\section*{Question: What can melt thresholds tell me about an implanted SiGe layer?}

I am working on laser annealing of a thick, relaxed, implanted Si$_{0.5}$Ge$_{0.5}$ layer. I have the incident fluence $F$ at which the surface begins to melt, for square pulses of two durations and three starting temperatures $T_0$. The readings are made up for the exercise and rounded as data are, so they describe a model sample.

\begin{center}
\begin{tabular}{ccc}
\hline
$T_0$ (K) & $F$ (mJ/cm$^2$), $t_1=40$ ns & $F$ (mJ/cm$^2$), $t_2=160$ ns \\
\hline
300 & 189 & 386 \\
500 & 157 & 309 \\
700 & 120 & 243 \\
\hline
\end{tabular}
\end{center}

Each reading has an independent Gaussian relative error $s=1\,\%$, rounding included. The energy meter also has a calibration error of 3\,\% common to all readings. The reflectivity reading, made up as well, is $R=0.60\pm0.01$. For the heat capacity per volume I assume $\rho c=2.0$ J/(cm$^3$\,K), with an assumed uncertainty of 5\,\%. All errors are standard deviations, and the durations and starting temperatures count as free of error.

How do I get the melting temperature and the thermal conductivity from this, and with what errors? Why would the two readings at 300 K not suffice for two unknowns? And could a poorly conducting implanted layer at the surface distort the answer?

\section*{Answer}

Scale the thresholds to one pulse duration and fit a straight line against $T_0$. The line reaches zero at the melting temperature, and the square of its slope is proportional to the conductivity. Both statements follow from the heat equation.

\subsection*{1. The threshold fluence}

The model has these premises:
\begin{itemize}
\item The solid fills the half-space $x>0$, starts at the uniform temperature $T_0$ and is illuminated uniformly.
\item The conductivity $\kappa$, density $\rho$, specific heat $c$ and reflectivity $R$ are constants. The implanted region has the same values as the rest, a premise relaxed in section 5.
\item The light is absorbed at $x=0$. A pulse of duration $t_p$ supplies the constant flux $q=(1-R)F/t_p$, and the surface loses no heat.
\item No latent heat is taken up or released before melting. The first liquid appears when the surface reaches a temperature $T_m$ that is independent of the pulse. This defines $T_m$ for the alloy.
\end{itemize}

With the diffusivity $D=\kappa/(\rho c)$, the temperature rise $\theta=T-T_0$ during the pulse obeys
\begin{equation}
\frac{\partial\theta}{\partial t}=D\frac{\partial^2\theta}{\partial x^2},
\qquad
-\kappa\left.\frac{\partial\theta}{\partial x}\right|_{x=0}=q,
\label{eq:heat}
\end{equation}
and vanishes at $t=0$ and for $x\to\infty$. The solution is
\begin{equation}
\theta(x,t)=\frac{2q\sqrt{Dt}}{\kappa}\left[\frac{\exp(-u^2)}{\sqrt{\pi}}-u\,\mathrm{erfc}\,u\right],
\qquad u=\frac{x}{2\sqrt{Dt}}.
\label{eq:profile}
\end{equation}
To verify it, differentiate:
\begin{equation}
\frac{\partial\theta}{\partial x}=-\frac{q}{\kappa}\,\mathrm{erfc}\,u,
\qquad
\frac{\partial\theta}{\partial t}=\frac{q}{\kappa}\sqrt{\frac{D}{\pi t}}\,\exp(-u^2)=D\frac{\partial^2\theta}{\partial x^2}.
\end{equation}
Since $\mathrm{erfc}\,0=1$, the flux condition in (\ref{eq:heat}) holds. The bracket in (\ref{eq:profile}) vanishes for $u\to\infty$, which gives the other two conditions.

The signs of these derivatives show that the temperature falls with depth and rises with time. After the pulse the surface is insulated, and by the maximum principle the highest temperature cannot grow further. The peak rise is therefore
\begin{equation}
\theta(0,t_p)=\frac{2q}{e}\sqrt{\frac{t_p}{\pi}},
\qquad e=\sqrt{\kappa\rho c},
\label{eq:peak}
\end{equation}
where $e$ is the thermal effusivity. Setting this equal to $T_m-T_0$ and inserting $q$ gives the threshold
\begin{equation}
F=\frac{(T_m-T_0)\sqrt{\pi\kappa\rho c\,t_p}}{2(1-R)}.
\label{eq:threshold}
\end{equation}
A low conductivity thus lowers the threshold: with everything else fixed, a quarter of the conductivity means half the fluence.

\subsection*{2. What the data can determine}

At fixed $T_0$, the material enters (\ref{eq:threshold}) through the single combination $(T_m-T_0)\,e/(1-R)$. A second pulse duration measures that same number again. Doubling $T_m-T_0$ and dividing $\kappa$ by four leaves both of your readings at 300 K unchanged, which is why they cannot give two unknowns.

Varying $T_0$ removes this ambiguity. Scale every reading to the duration $t_1$ by defining $y=F\sqrt{t_1/t_p}$. Then
\begin{equation}
y=b\,(T_m-T_0),
\qquad
b=\frac{e\sqrt{\pi t_1}}{2(1-R)}.
\label{eq:line}
\end{equation}
The thresholds determine $T_m$ and $b$. Going from $b$ to $e$ takes the reflectivity, and going from $e$ to $\kappa$ takes the assumed heat capacity.

\subsection*{3. The fit}

Number the readings $i=1,\dots,6$. Each $y_i$ has the error $s y_i$, so give it the weight $w_i=1/(s y_i)^2$ and minimise
\begin{equation}
\chi^2=\sum_i w_i\left[y_i-b\,(T_m-T_{0,i})\right]^2 .
\end{equation}
Define the weighted sums
\begin{equation}
W=\sum_i w_i,\qquad
\bar T=\frac{1}{W}\sum_i w_iT_{0,i},\qquad
S=\sum_i w_i\,(T_{0,i}-\bar T)^2,
\end{equation}
and write the line as $y=\bar y-b\,(T_0-\bar T)$. Because $\sum_i w_i(T_{0,i}-\bar T)=0$, the conditions $\partial\chi^2/\partial\bar y=0$ and $\partial\chi^2/\partial b=0$ decouple. They give
\begin{equation}
\bar y=\frac{1}{W}\sum_i w_iy_i,\qquad
b=-\frac{1}{S}\sum_i w_i\,(T_{0,i}-\bar T)\,y_i,\qquad
T_m=\bar T+\frac{\bar y}{b}.
\label{eq:fit}
\end{equation}
Your numbers yield $\bar T=560.0$ K, $\bar y=145.28$ mJ/cm$^2$ and $b=0.1755$ mJ/(cm$^2$\,K), hence $T_m=1388$ K. The scaled readings and the fitted line, in mJ/cm$^2$, are:

\begin{center}
\begin{tabular}{cccc}
\hline
$T_0$ (K) & $y$ from $t_1$ & $y$ from $t_2$ & fitted $y$ \\
\hline
300 & 189.0 & 193.0 & 190.9 \\
500 & 157.0 & 154.5 & 155.8 \\
700 & 120.0 & 121.5 & 120.7 \\
\hline
\end{tabular}
\end{center}

The minimum is $\chi^2=4.3$. With four degrees of freedom, $\chi^2$ has mean 4 and standard deviation $\sqrt{8}$, so the scatter agrees with the stated errors.

Let the true fluence be $g$ times the reading, with the calibration factor $g=1$ as best estimate. Solving (\ref{eq:line}) for the conductivity gives
\begin{equation}
\kappa=\frac{4(1-R)^2g^2b^2}{\pi t_1\,\rho c}=7.84\ \mathrm{W/(m\,K)}.
\label{eq:kappa}
\end{equation}
This value also sets the depth that the heat reaches. For the longer pulse $\sqrt{Dt_2}=790$ nm. At four times that depth, where $u=2$, the rise (\ref{eq:profile}) at the end of the pulse is 0.17\,\% of the rise at the surface.

\subsection*{4. How the errors carry through}

I propagate errors to first order and hold the weights fixed.

\textbf{Scatter of the readings.} In (\ref{eq:fit}), $\bar y$ and $b$ are linear in the $y_i$, whose errors are independent with variances $1/w_i$. Summing the squared coefficients times these variances, and likewise the products of coefficients, gives
\begin{equation}
\sigma_{\bar y}^2=\frac{1}{W},\qquad
\sigma_b^2=\frac{1}{S},\qquad
\mathrm{cov}(\bar y,b)=-\frac{\sum_i w_i(T_{0,i}-\bar T)}{WS}=0 .
\label{eq:var}
\end{equation}
The melting temperature responds to these two uncorrelated errors as
\begin{equation}
\delta T_m=(T_m-\bar T)\left(\frac{\delta\bar y}{\bar y}-\frac{\delta b}{b}\right).
\label{eq:dTm}
\end{equation}
Introduce the relative error $\eta$ of the mean level and a lever ratio $\lambda$,
\begin{equation}
\eta=\frac{1}{\bar y\sqrt{W}},\qquad
\lambda=\frac{T_m-\bar T}{\sqrt{S/W}} .
\end{equation}
The lever ratio is the distance over which the line is extrapolated, divided by the weighted spread of the starting temperatures. Using $\bar y=b\,(T_m-\bar T)$ in (\ref{eq:var}) and (\ref{eq:dTm}), we find
\begin{equation}
\frac{\sigma_b}{b}=\eta\lambda,\qquad
\sigma_{T_m}=\eta\,(T_m-\bar T)\sqrt{1+\lambda^2},\qquad
\mathrm{corr}(T_m,b)=-\frac{\lambda}{\sqrt{1+\lambda^2}} .
\end{equation}
Here $\eta=0.415\,\%$ and the spread is 156 K, so $\lambda=5.30$. The slope is then uncertain by 2.2\,\% and $T_m$ by 19 K, with a correlation coefficient of $-0.983$. This correlation is what remains of the ambiguity of section 2: a higher melting temperature is compensated by a lower effusivity. At given $\eta$ and $\bar T$, a wider spread of starting temperatures reduces $\lambda$ and with it both errors.

The plot below shows the six readings, scaled to $t_1=40$ ns, and the fitted line, extended until it reaches $y=0$ at $T_m=1388$ K. The other two lines pass through the same point $(\bar T,\bar y)$ with $b$ changed by $\pm3\sigma_b$, three standard deviations being chosen to make the difference visible. They stay close together over the measured range, but after the long extrapolation the steeper one reaches zero at 1337 K and the flatter one at 1447 K.

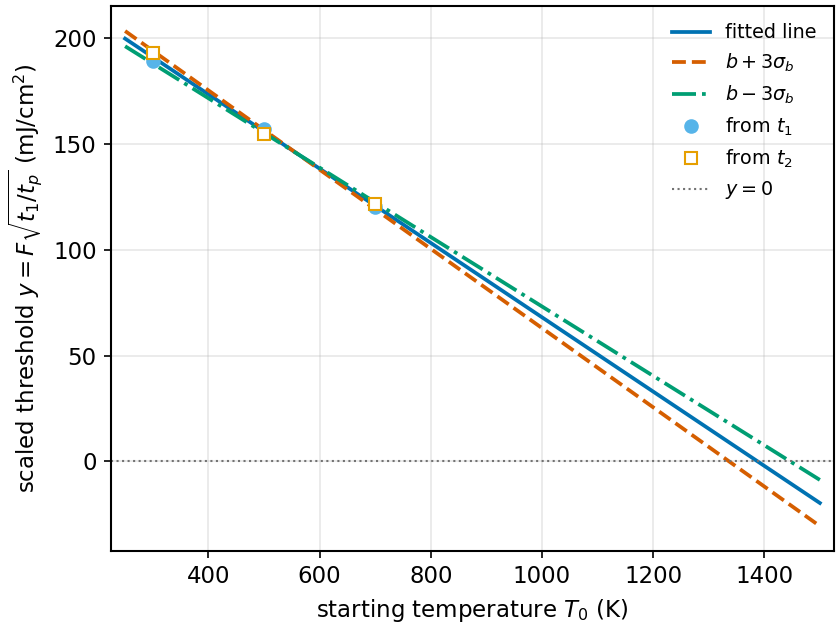

\textbf{Common errors.} A factor common to all readings multiplies $\bar y$ and $b$ alike and leaves $\bar T$ unchanged, so it cancels from $T_m$. Neither $R$ nor $\rho c$ appears in (\ref{eq:fit}). The error of $T_m$ found above is therefore its whole error in this model.

The conductivity depends on all of them. The logarithmic differential of (\ref{eq:kappa}) is
\begin{equation}
\frac{\delta\kappa}{\kappa}=2\frac{\delta b}{b}+2\frac{\delta g}{g}-2\frac{\delta R}{1-R}-\frac{\delta(\rho c)}{\rho c}.
\label{eq:budget}
\end{equation}
Taking the four sources as independent, we add their contributions in quadrature:

\begin{center}
\begin{tabular}{lc}
\hline
Source & Contribution to $\sigma_\kappa/\kappa$ (\%) \\
\hline
Scatter of the thresholds & 4.4 \\
Meter calibration & 6.0 \\
Reflectivity & 5.0 \\
Assumed heat capacity & 5.0 \\
\hline
Total & 10.3 \\
\hline
\end{tabular}
\end{center}

The calibration is the largest single term. Repeating the threshold measurements reduces the first entry and leaves the other three, which together amount to 9.3\,\%. For the effusivity, $\delta e/e$ is half the sum of the first three terms of (\ref{eq:budget}), which gives an error of 4.5\,\%.

\textbf{Predicting another threshold.} For a new pulse on the same sample, on the scale of the same meter, the fitted line gives the expected threshold and its variance,
\begin{equation}
F=\sqrt{\frac{t_p}{t_1}}\left[\bar y-b\,(T_0-\bar T)\right],
\qquad
\sigma_F^2=\frac{t_p}{t_1}\left[\frac{1}{W}+\frac{(T_0-\bar T)^2}{S}\right].
\end{equation}
The errors of $g$, $R$ and $\rho c$ do not enter. A single new reading has its own independent error $sF$, which adds to $\sigma_F$ in quadrature. For $t_p=100$ ns and $T_0=400$ K the expected threshold is $F=274.1\pm1.4$ mJ/cm$^2$, an error of 0.50\,\%. Treating $b$ and $T_m$ as independent would overstate it as 2.9\,\%, so quote their correlation along with their values.

\subsection*{5. A poorly conducting implanted layer}

The second pulse duration lets you test for a thin resistive surface layer. The premise of this section is that the implanted layer acts as a thermal resistance $r$ (temperature drop per unit flux) without heat capacity. The light is absorbed on top of it, and melting starts when that top surface reaches $T_m$. The whole flux crosses the layer, so $qr$ is added to the peak rise (\ref{eq:peak}). The threshold becomes
\begin{equation}
F=\frac{(T_m-T_0)\,e\sqrt{\pi t_p}}{2(1-R)\left(1+\varepsilon\sqrt{t_1/t_p}\right)},
\qquad
\varepsilon=\frac{re}{2}\sqrt{\frac{\pi}{t_1}} .
\end{equation}
Since $t_2=4t_1$, the ratio $Q=F(t_2)/F(t_1)$ at equal $T_0$ obeys
\begin{equation}
Q=\frac{4(1+\varepsilon)}{2+\varepsilon},
\qquad
\varepsilon=\frac{2(Q-2)}{4-Q},
\qquad
\sigma_\varepsilon=\frac{4\,\sigma_Q}{(4-Q)^2}.
\end{equation}
Estimate $Q$ by the geometric mean of your three ratios. Its logarithm contains six independent errors $s$, each with a coefficient $\pm1/3$, so $\sigma_Q=Qs\sqrt{2/3}$. The result is $Q=2.012\pm0.016$ and $\varepsilon=0.012\pm0.017$. To first order in $\varepsilon$ this means $r=0.7\pm0.9$ mm$^2$\,K/kW, which is within one standard deviation of zero.

To see what such a layer does to the fit of section 3, consider noise-free readings. The two values of $y$ at each $T_0$ are divided by $a_1=1+\varepsilon$ and $a_2=1+\varepsilon/2$, and their weights are multiplied by $a_1^2$ and $a_2^2$. Their weighted mean is therefore multiplied by
\begin{equation}
\frac{a_1+a_2}{a_1^2+a_2^2}=1-\frac{3}{4}\,\varepsilon+O(\varepsilon^2).
\end{equation}
This factor is the same at every $T_0$, so $T_m$ is unaffected. The slope is lowered, and to first order the conductivity from (\ref{eq:kappa}) must be multiplied by $1+3\varepsilon/2$.

The correction brings a further relative error $3\sigma_\varepsilon/2=2.5\,\%$. To leading order, $Q$ depends on the difference of the two relative errors at each $T_0$ and $b$ on their sum. The sum and difference of independent errors of equal variance are uncorrelated, so this term too adds in quadrature. With such a layer allowed for, $\kappa=7.98\pm0.84$ W/(m\,K).

\subsection*{6. Result}

For the uniform model sample, your readings give
\begin{equation}
T_m=1388\pm19\ \mathrm{K},
\qquad
e=3.96\pm0.18\ \mathrm{kW\,s^{1/2}/(m^2\,K)},
\end{equation}
and, with the assumed heat capacity,
\begin{equation}
\kappa=7.84\pm0.80\ \mathrm{W/(m\,K)}.
\end{equation}
Allowing for a thin implanted layer that acts as a thermal resistance without heat capacity leaves $T_m$ unchanged and raises $\kappa$ by 1.7\,\%, less than a quarter of its standard deviation.